\section*{Ballistic resistance of a degenerate two-dimensional channel}

\subsection*{Premises}

Take a (100) silicon sheet of density $n=0.1\,\mathrm{nm}^{-2}$. The model places all electrons in one subband of the two unprimed valleys, so the valley degeneracy is $g_v=2$. Each valley is parabolic and isotropic in the plane, with mass $m$ and two degenerate spins. Wavevectors are measured from the valley minimum.

Current flows along $x$, and the width $W$ lies along $y$. The temperature tends to zero, and the voltage $V$ is small enough to keep terms linear in $V$. The width satisfies $k_FW\gg1$, so that transverse modes can be counted as a continuum. Electrons cross the channel without scattering and enter the contacts without reflection. The resistance is $R=V/I$, where $qV$ is the difference between the contacts' electrochemical potentials and $q>0$ is the elementary charge.

The filled states form a disc of radius $k_F$ in each valley. Counting both spins gives
\begin{equation}
n=2g_v\,\frac{\pi k_F^2}{(2\pi)^2}=\frac{g_vk_F^2}{2\pi},
\qquad
k_F=\sqrt{\frac{2\pi n}{g_v}}.
\label{eq:kf}
\end{equation}
Here $k_F=0.560\,\mathrm{nm}^{-1}$.

\subsection*{Wrong attempt}

\textbf{This attempt is wrong and reaches a wrong answer.}

With periodic boundary conditions across the width, neighbouring values of $k_y$ differ by $2\pi/W$. The interval $|k_y|<k_F$ therefore holds $Wk_F/\pi$ values. Including valleys and spins, the number of modes is
\begin{equation}
N=\frac{2g_vWk_F}{\pi}.
\label{eq:modes}
\end{equation}
Give each mode the conductance quantum $2q^2/h$:
\begin{equation}
G_{\mathrm{wrong}}=\frac{2q^2}{h}\,N=\frac{4q^2g_vWk_F}{\pi h}.
\label{eq:wrong}
\end{equation}
Inverting this and inserting \eqref{eq:kf} yields
\begin{equation}
(RW)_{\mathrm{wrong}}=\frac{h}{4q^2}\sqrt{\frac{\pi}{2g_vn}},
\end{equation}
or $18.1\,\Omega\,\mu\mathrm{m}$ for this sheet.

\subsection*{The symptom}

\emph{Pause and predict: what mean forward velocity must the electrons have to carry this current? Can it exceed the Fermi velocity $v_F=\hbar k_F/m$?}

Since $k_F^2=2mE_F/\hbar^2$, differentiating \eqref{eq:kf} with respect to $E_F$ gives the density of states per area, with both spins included:
\begin{equation}
D=\frac{g_vm}{\pi\hbar^2}.
\end{equation}
Half of these states move forward. One contact fills them up to $E_F+qV/2$, while the other fills the backward states up to $E_F-qV/2$. Currents from equally filled forward and backward states cancel. The forward states in the remaining window of width $qV$ carry
\begin{equation}
\frac{I}{W}=q\,\frac{D}{2}\,(qV)\,u,
\qquad
u=\frac{2G}{q^2DW},
\label{eq:flux}
\end{equation}
where $u$ is their mean velocity along $x$. Inserting \eqref{eq:wrong} gives
\begin{equation}
u_{\mathrm{wrong}}=\frac{4}{\pi}\,v_F>v_F.
\end{equation}
To leading order in $V$, every electron in the window has speed $v_F$, so its forward component cannot exceed $v_F$. The attempt contradicts its own premises.

\subsection*{The faulty line}

\emph{Pause and predict: which equation first breaks the count, \eqref{eq:modes} or \eqref{eq:wrong}?}

Equation \eqref{eq:modes} is a correct count of spin-resolved modes. The fault is in \eqref{eq:wrong}: its factor $2q^2/h$ already contains both spins, and so does $N$. Spin has been counted twice.

\subsection*{Mended derivation}

Find the conductance of one mode with one spin. Its forward states have density $1/(2\pi)$ per unit length and unit $k_x$, and their velocity is $v_x=\hbar^{-1}\,\partial E/\partial k_x$. The window therefore carries
\begin{equation}
I_1=q\int\frac{dk_x}{2\pi}\,v_x
=\frac{q}{h}\int dE=\frac{q^2}{h}V.
\end{equation}

\emph{Pause and predict: what must multiply the spin-resolved count $N$?}

The multiplier is $q^2/h$:
\begin{equation}
G=\frac{q^2}{h}\,N=\frac{2q^2g_vWk_F}{\pi h}.
\label{eq:right}
\end{equation}
Substituting $k_F$ from \eqref{eq:kf} and inverting gives
\begin{equation}
\boxed{RW=\frac{h}{2q^2}\sqrt{\frac{\pi}{2g_vn}}}
\label{eq:result}
\end{equation}
The channel length does not enter, because every occupied mode at the Fermi energy crosses with probability one.

Now repeat the velocity test. Forward directions are uniformly distributed over the half circle, so
\begin{equation}
u=\frac{1}{\pi}\int_{-\pi/2}^{\pi/2}v_F\cos\theta\,d\theta
=\frac{2}{\pi}\,v_F.
\end{equation}
Putting this velocity into \eqref{eq:flux} reproduces \eqref{eq:right}.

\subsection*{Size of the error}

\emph{Pause and predict: would a different sheet density change the relative error?}

For the stated sheet, \eqref{eq:result} gives $RW=36.2\,\Omega\,\mu\mathrm{m}$. The wrong attempt is too low by $18.1\,\Omega\,\mu\mathrm{m}$, or $50\%$. The ratio of the two expressions is $1/2$ for every $n$ and $g_v$ within the premises, so changing the density changes the absolute error but leaves the relative error unchanged.

The gap between the two curves narrows as the sheet density rises, while the wrong value stays at half the mended one. Plotted is $RW$ against $n$ from both derivations, with $g_v=2$ held fixed; the vertical line marks the stated sheet.

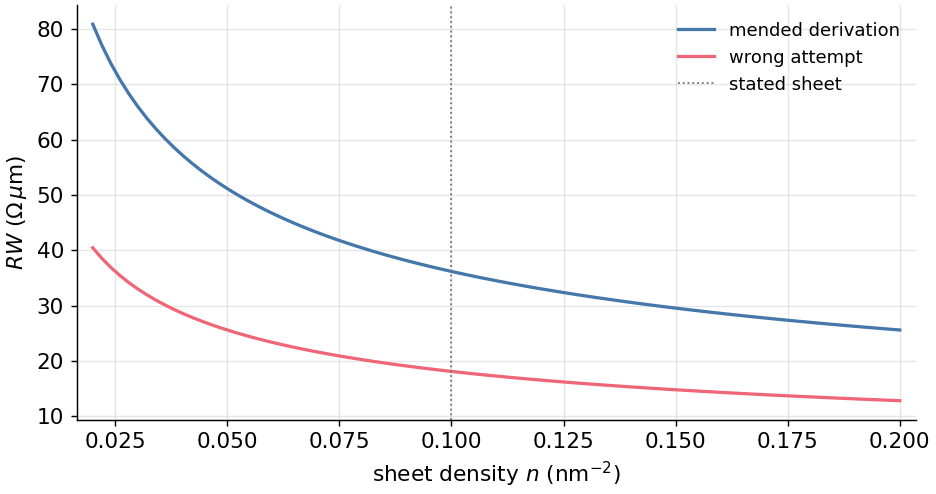

